# Cubic anisotropy in Landau theory: which direction orders, and how does the soft mode split?

## Question

I am building a toy model of a perovskite oxide such as LaAlO$_3$, and I want its oxygen octahedra to tilt about $[111]$. I start from

$$F=\frac r2\,\phi^2+u\,(\phi^2)^2+v\sum_{i=1}^n\phi_i^4,\qquad \phi^2=\sum_{i=1}^n\phi_i^2 .$$

Which sign of $v$ do I need, and which values of $u$ are allowed? For order along $[100]$ I have the stiffnesses $2|r|$ and $|r||v|/(u+v)$. Do they carry over to $[111]$? What is the smallest case that shows all this by hand?

## Answer

You need $v>0$ and $u+v/3>0$. The stiffness $2|r|$ carries over, but the other one becomes $2|r|v/(3u+v)$. Three modes suffice to show it.

**Premises.** Let $\phi_i$ be the tilt amplitude about cube axis $i$, in radians, and $F$ the free energy per cell. The order parameter is uniform, fluctuations and strain are left out, and $r<0$, $v\ne0$ unless stated otherwise. Each minimum is one domain, with opposite tilts counted separately. The stiffnesses $k$ are the eigenvalues of the Hessian

$$H_{ij}=\frac{\partial^2F}{\partial\phi_i\partial\phi_j}=\left(r+4u\phi^2+12v\phi_i^2\right)\delta_{ij}+8u\,\phi_i\phi_j .$$

With $F$ as the potential, kinetic energy $\tfrac12I\sum_i\dot\phi_i^2$ and no damping, the mode frequencies are $\omega=\sqrt{k/I}$.

### Why three modes

For $n=1$, $v$ just adds to $u$. For $n=2$, the change of axes $\phi_{1,2}=(a\pm b)/\sqrt2$ gives

$$\phi_1^4+\phi_2^4=\tfrac32(a^2+b^2)^2-(a^4+b^4),$$

which maps $(u,v)$ to $(u+3v/2,-v)$. The two signs of $v$ then describe the same models in different axes. So take $n=3$.

### Easy directions and the wedge

Write $\phi_i=\rho e_i$ with a unit vector $\mathbf e$, and define $S=\sum_ie_i^4$. Then

$$F=\frac r2\rho^2+(u+vS)\rho^4 .$$

The identities

$$1-S=2\sum_{i<j}e_i^2e_j^2,\qquad S-\frac13=\sum_i\left(e_i^2-\frac13\right)^2$$

show that $1/3\le S\le1$. The upper limit is reached on the cube axes and the lower on the body diagonals. For $F$ to be bounded below, $u+vS$ must be positive over this whole interval, which defines a wedge in the $(u,v)$ plane:

$$u+v>0,\qquad u+v/3>0 .$$

Inside it, minimising over $\rho$ gives

$$\rho^2=\frac{|r|}{4(u+vS)},\qquad F=-\frac{r^2}{16(u+vS)} .$$

The lowest $F$ belongs to the smallest $vS$. Hence $v<0$ selects the six $\langle100\rangle$ directions, and $v>0$ selects the eight $\langle111\rangle$ directions.

### The splitting

For $r>0$, the Hessian at the origin is $r\,\mathbb 1$: a triplet that softens as $r\to0$.

**Order along $[100]$.** At $(m,0,0)$, with $m^2=|r|/[4(u+v)]$, the Hessian is diagonal. It gives a longitudinal singlet and a transverse doublet:

$$k_L=r+12(u+v)m^2=2|r|,\qquad k_T=-4vm^2=-\frac{|r|v}{u+v}.$$

For $v<0$ these are your formulas. For $v>0$, $k_T$ is negative and this point is a saddle.

**Order along $[111]$.** At $(m,m,m)$, with $m^2=|r|/[4(3u+v)]$, eliminating $r$ gives

$$H=8m^2\begin{pmatrix}u+v&u&u\\u&u+v&u\\u&u&u+v\end{pmatrix}.$$

The vector $(1,1,1)$ changes the tilt angle, while $(1,-1,0)$ and $(1,1,-2)$ turn the tilt axis. They are eigenvectors, with

$$k_L=8m^2(3u+v)=2|r|,\qquad k_T=8m^2v=\frac{2|r|v}{3u+v}.$$

The ratio $\omega_T^2/\omega_L^2=v/(3u+v)$ is independent of $r$. At fixed $u>0$, the doublet frequency of either phase vanishes as $v\to0$, where turning the axis costs no energy.

### Numbers

Take the assumed model parameters $r$ = −2 eV, $u$ = 40 eV and $I$ = 100 amu Å$^2$, with two assumed values of $v$. The results belong to this model oxide.

| | $v$ = 10 eV | $v$ = −10 eV |
|---|---|---|
| Tilt axis | $\langle111\rangle$ | $\langle100\rangle$ |
| Domains | 8 | 6 |
| Tilt angle $\rho$ (degrees) | 6.15 | 7.40 |
| $F$ (meV) | −5.77 | −8.33 |
| Singlet $k_L$ (eV) | 4 | 4 |
| Doublet $k_T$ (eV) | 0.308 | 0.667 |
| $\hbar\omega_L$ (meV) | 12.9 | 12.9 |
| $\hbar\omega_T$ (meV) | 3.59 | 5.28 |

For the positive $v$, your $[100]$ formula would give 0.400 eV instead of 0.308 eV. That number is the magnitude of the negative curvature at the $[100]$ saddle.

How does stability pass from $[100]$ to $[111]$ as $v$ changes sign? The plot shows the stiffnesses at both stationary points against $v$, for $r$ = −2 eV and $u$ = 40 eV, with a negative $k_T$ marking a saddle. The singlet stays at $2|r|$ = 4 eV, while the two doublets cross zero at $v=0$ with opposite slopes, so $[100]$ is stable only for $v<0$ and $[111]$ only for $v>0$.

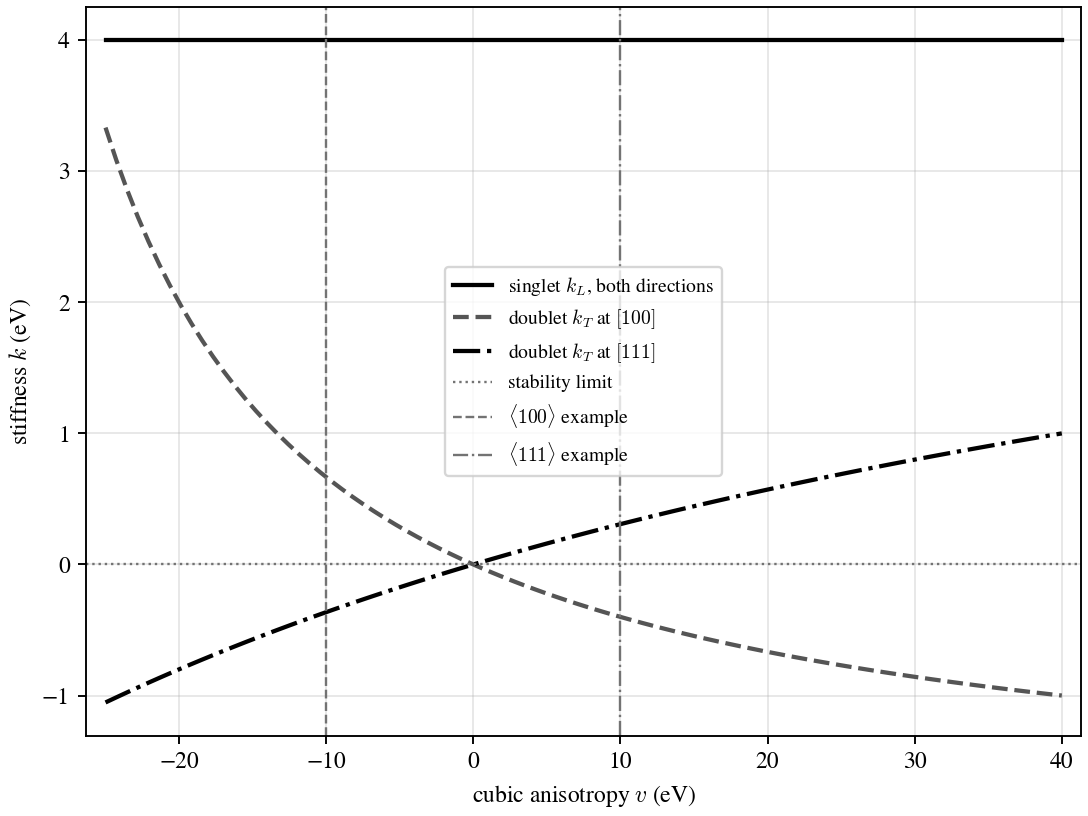

### Comparison with general $n$

The same identities with $1/n$ in place of $1/3$ give $1/n\le S\le1$, so the wedge is $u+v>0$, $u+v/n>0$. Stationarity requires

$$\phi_i\left(r+4u\phi^2+4v\phi_i^2\right)=0,$$

so all nonzero components share one magnitude $m$. If there are $p\ge1$ of them, $m^2=|r|/[4(pu+v)]$, and by symmetry we may take them positive. The Hessian then consists of a $p\times p$ block $8m^2(v\,\delta_{ij}+u)$ and $n-p$ diagonal entries $-4vm^2$. Its eigenvalues are

$$2|r|\ \ (\text{once}),\qquad \frac{2|r|v}{pu+v}\ \ (p-1\text{ times}),\qquad -\frac{|r|v}{pu+v}\ \ (n-p\text{ times}).$$

The last two have opposite signs, so every point with $1<p<n$ is a saddle, including $[110]$ for $n=3$. The origin is a maximum for $r<0$. This leaves the following minima:

| | $v<0$ | $v>0$ |
|---|---|---|
| Direction | $[10\ldots0]$, $p=1$ | $[11\ldots1]$, $p=n$ |
| Domains | $2n$ | $2^n$ |
| Stable for | $u+v>0$ | $u+v/n>0$ |
| Singlet | $2\lvert r\rvert$ | $2\lvert r\rvert$ |
| $(n-1)$-fold stiffness | $\lvert r\rvert\lvert v\rvert/(u+v)$ | $2\lvert r\rvert v/(nu+v)$ |

Setting $n=3$ reproduces the three-mode solution. Your $[111]$ model is the right-hand column, with eight domains and a soft triplet split into a singlet and a doublet.